# Trace preservation and the contractivity of the trace distance

I take two density operators $\rho$ and $\sigma$ on a finite-dimensional space, put $\Delta=\rho-\sigma$, and define the trace distance $T=\tfrac12\mathrm{Tr}|\Delta|$. The assumption I drop is that the operation applied to both states preserves the trace, which means that every run of the experiment is kept.

## Where the assumption enters

I split $\Delta=\Delta_+-\Delta_-$ into positive operators with orthogonal supports and call $P_+$ the projector onto the support of $\Delta_+$. Since $\mathrm{Tr}\,\Delta=0$, both parts have trace $T$. For any $0\le P\le1$ I have $\mathrm{Tr}\,P\Delta\le\mathrm{Tr}\,P\Delta_+\le T$, with equality at $P=P_+$. Hence

$$T=\max_{0\le P\le 1}\mathrm{Tr}\,P\Delta. \tag{1}$$

An operation and its adjoint have the form

$$\Phi(X)=\sum_kK_kXK_k^\dagger,\qquad \Phi^\dagger(P)=\sum_kK_k^\dagger PK_k .$$

With $E=\Phi^\dagger(1)\le1$, the probability that a run on $\rho$ is kept is $\mathrm{Tr}\,\Phi(\rho)=\mathrm{Tr}\,E\rho$. Applying the adjoint to $P$ and to $1-P$ shows that $0\le\Phi^\dagger(P)\le E$.

A channel is an operation with $E=1$. If $P'$ attains the maximum in (1) for the two outputs of a channel, then

$$T\big(\Phi(\rho),\Phi(\sigma)\big)=\mathrm{Tr}\,P'\Phi(\Delta)=\mathrm{Tr}\,\Phi^\dagger(P')\Delta\le T. \tag{2}$$

This covers the partial trace, for which $K_k=1\otimes\langle k|$, with $|k\rangle$ an orthonormal basis of the discarded factor.

I used $E=1$ twice. The last step of (2) needs $\Phi^\dagger(P')\le1$, which survives for $E\le1$. The first step needs the outputs to have unit trace, so that the difference of the output states is $\Phi(\Delta)$. This step is lost when runs are discarded.

## What replaces contractivity

I take $E$ invertible. The states of the kept runs are

$$\rho'=\frac{\Phi(\rho)}{p},\qquad \sigma'=\frac{\Phi(\sigma)}{q},\qquad p=\mathrm{Tr}\,E\rho,\quad q=\mathrm{Tr}\,E\sigma,$$

and I call their distance $T'$. Multiplying $\Phi$ by a positive constant leaves both states unchanged, so I scale the largest eigenvalue of $E$ to 1 and write

$$E=1-\varepsilon A,\qquad 0\le A\le1,\qquad 0\le\varepsilon<1 .$$

Then $p,q\ge1-\varepsilon$. The distance is symmetric, so I may label the states such that $p\ge q$. With $P'$ now optimal for $\rho'-\sigma'$, replacing $1/q$ by $1/p$ cannot increase the subtracted term:

$$T'=\frac{\mathrm{Tr}\,P'\Phi(\rho)}{p}-\frac{\mathrm{Tr}\,P'\Phi(\sigma)}{q}\le\frac{\mathrm{Tr}\,\Phi^\dagger(P')\Delta}{p}.$$

By (1),

$$T'\le\frac{T}{\max(p,q)}\le\frac{T}{1-\varepsilon}. \tag{3}$$

To locate the source of any increase, I write $K_k=L_k\sqrt E$ with $L_k=K_kE^{-1/2}$. Because $\sum_kL_k^\dagger L_k=1$, the operation is the filter $X\mapsto\sqrt E\,X\sqrt E$ followed by a channel. By (2) that channel cannot increase the distance, so from here on I take $\Phi$ to be the filter itself.

## The first correction

I write $a_\rho=\mathrm{Tr}\,A\rho$ and $a_\sigma=\mathrm{Tr}\,A\sigma$. Expanding $\sqrt E=1-\tfrac12\varepsilon A+O(\varepsilon^2)$ and $1/p=1+\varepsilon a_\rho+O(\varepsilon^2)$, and likewise $1/q$, gives

$$\rho'-\sigma'=\Delta+\varepsilon\Big[a_\rho\rho-a_\sigma\sigma-\tfrac12(A\Delta+\Delta A)\Big]+O(\varepsilon^2).$$

The distance $T'$ is the sum of the positive eigenvalues of this operator. I require that $\Delta$ have no zero eigenvalue. For small enough $\varepsilon$ no eigenvalue then changes sign, and first-order perturbation theory gives the shift of the sum as the trace of the perturbation with $P_+$. Using $P_+\Delta=\Delta P_+=\Delta_+$, I obtain

$$T'=T+\varepsilon\Big[a_\rho\mathrm{Tr}\,P_+\rho-a_\sigma\mathrm{Tr}\,P_+\sigma-\mathrm{Tr}\,A\Delta_+\Big]+O(\varepsilon^2). \tag{4}$$

The last term in the bracket is the weight that the filter removes from $\Delta_+$, and it cannot raise the distance. The first two terms come from renormalising the states. For $A$ proportional to the identity the three terms cancel, so a loss that is independent of the state gives no correction.

## A thermal NV spin at two fields

I model the NV centre as a spin 1 in a field $B$ along its axis, with dimensionless $S_z$ and

$$H=hD\,S_z^2+g\mu_BB\,S_z .$$

I assume $D=$ 3 GHz and $g=$ 2, so all the numbers below belong to this model. At temperature $\Theta$ I define $d=hD/k_B\Theta$ and $b=g\mu_BB/k_B\Theta$. The thermal populations of $m=+1,0,-1$ are

$$\frac{e^{-b}}{Z},\qquad\frac{e^{d}}{Z},\qquad\frac{e^{b}}{Z},\qquad Z=e^d+2\cosh b .$$

Let $\sigma$, with populations $s_m$, belong to a field $B_1\ge0$, and $\rho$, with populations $r_m$, to $B_2>B_1$ at the same temperature. As $b$ grows from zero, $Z$ increases, so the populations of $m=+1$ and $m=0$ fall and that of $m=-1$ rises. Thus $\Delta$ has no zero eigenvalue, $P_+$ projects onto $m=-1$, and

$$T=r_{-1}-s_{-1}.$$

For the filter I take a probe, the same at both fields, that clicks with probability $\varepsilon$ when $m=0$ and does not click when $m=\pm1$. I keep the runs without a click and describe them by $\sqrt E$ with $A=|0\rangle\langle0|$. Then $\mathrm{Tr}\,A\Delta_+=0$, and (4) becomes

$$\frac{T'}{T}=1+c\,\varepsilon+O(\varepsilon^2),\qquad c=\frac{r_{-1}r_0-s_{-1}s_0}{T}=r_0-s_{-1}\frac{s_0-r_0}{T}. \tag{5}$$

Since $T$ also equals $(s_0-r_0)+(s_{+1}-r_{+1})$, I have $0<s_0-r_0<T$, and therefore

$$r_0-s_{-1}<c<r_0 .$$

The levels $m=0$ and $m=-1$ cross at $B_c=hD/g\mu_B=$ 107 mT. For $B_2<B_c$ the populations obey $r_0>r_{-1}>s_{-1}$, so $c>0$. Below the crossing, a sufficiently weak probe therefore increases the distance at every finite temperature.

I can also sum all orders. The filter replaces $e^d$ by $(1-\varepsilon)e^d$ in the populations, and the argument for the signs of the eigenvalues holds for any real $d$. So

$$T'=\frac{r_{-1}}{1-\varepsilon r_0}-\frac{s_{-1}}{1-\varepsilon s_0}, \tag{6}$$

and the part that the first correction leaves out is

$$T'-T-\varepsilon cT=\varepsilon^2\left[\frac{r_{-1}r_0^2}{1-\varepsilon r_0}-\frac{s_{-1}s_0^2}{1-\varepsilon s_0}\right].$$

## How large the correction is

At high temperature $d$, $b_1$ and $b_2$ are all small. To leading order $T=(b_2-b_1)/3$, $s_{-1}=1/3$ and $s_0-r_0=(b_2^2-b_1^2)/9$, while $r_0=1/3+2d/9$ through first order. Inserting these in (5) gives

$$c=\frac13+\frac{2d-b_1-b_2}{9}+O(\Theta^{-2}).$$

For $\Theta\to0$ with $B_2<B_c$, both $r_0$ and $s_0$ tend to 1 and $s_{-1}/r_{-1}$ tends to 0. Then $c\to1$, and (6) gives $T'/T\to1/(1-\varepsilon)$. The factor $1/(1-\varepsilon)$ in (3) therefore cannot be replaced by a smaller one that is independent of the states.

I now take $B_1=$ 20 mT and $B_2=$ 80 mT, both below the crossing, and an assumed click probability $\varepsilon=$ 0.1. The last three columns give the relative increase $T'/T-1$ from (5), from (6), and from the first bound in (3), where $\max(p,q)=p=1-\varepsilon r_0$.

| $\Theta$ (K) | $T$ | $c$ | First order (%) | All orders (%) | Bound (%) |
|---|---|---|---|---|---|
| 300 | 8.96 × 10⁻⁵ | 0.333 | 3.33 | 3.45 | 3.45 |
| 0.1 | 0.183 | 0.442 | 4.42 | 4.59 | 5.97 |
| 0.02 | 0.136 | 0.858 | 8.58 | 9.39 | 9.42 |

In each row the first correction accounts for more than nine tenths of the increase. At 300 K the distance grows by 3.09 × 10⁻⁶ in absolute terms, while 3.33 % of the runs at the higher field are discarded.

The relative increase climbs on cooling from about 3.45 % towards the limit $\varepsilon/(1-\varepsilon)=$ 11.1 %, and the first bound in (3) is tight at both ends but not in between. The curves continue the last three columns of the table as functions of $\Theta$, with $B_1=$ 20 mT, $B_2=$ 80 mT and $\varepsilon=$ 0.1 held fixed. The first correction follows the same rise but stays below the full result and levels off at $\varepsilon$.

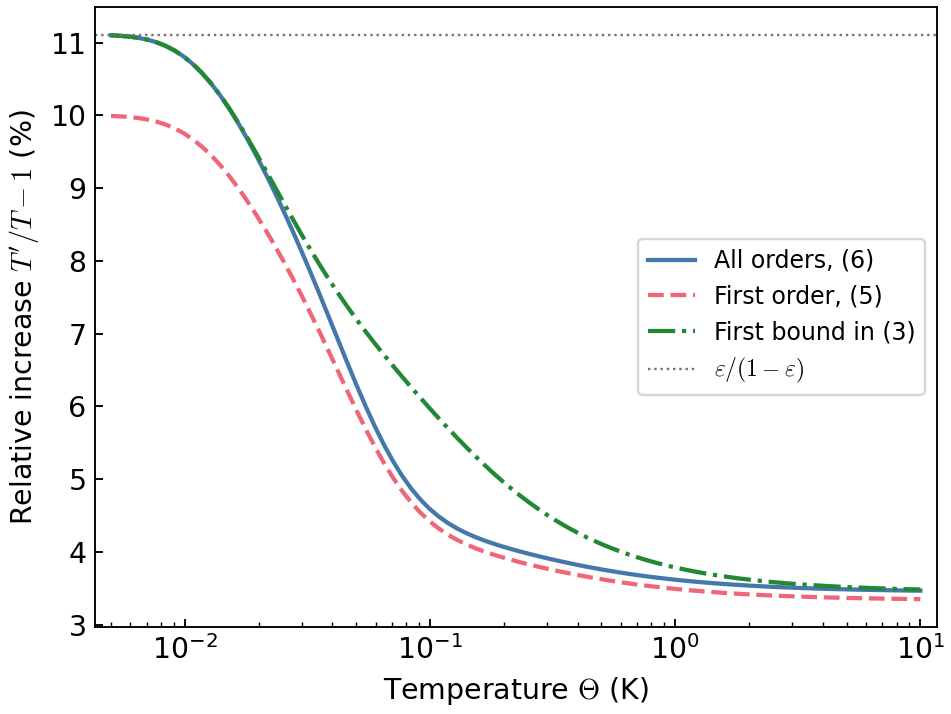

Finally I restore the assumption by keeping the clicked runs in a fourth, orthogonal state $|f\rangle$, through the additional Kraus operator $\sqrt\varepsilon\,|f\rangle\langle0|$. The two Kraus operators together form a channel. It splits the eigenvalue $r_0-s_0$ of $\Delta$ into $(1-\varepsilon)(r_0-s_0)$ and $\varepsilon(r_0-s_0)$ and leaves the other two unchanged. The sum of the absolute values is the same as before, so the output distance equals $T$ and (2) holds with equality. The whole increase in the table thus comes from discarding the clicked runs and renormalising the rest.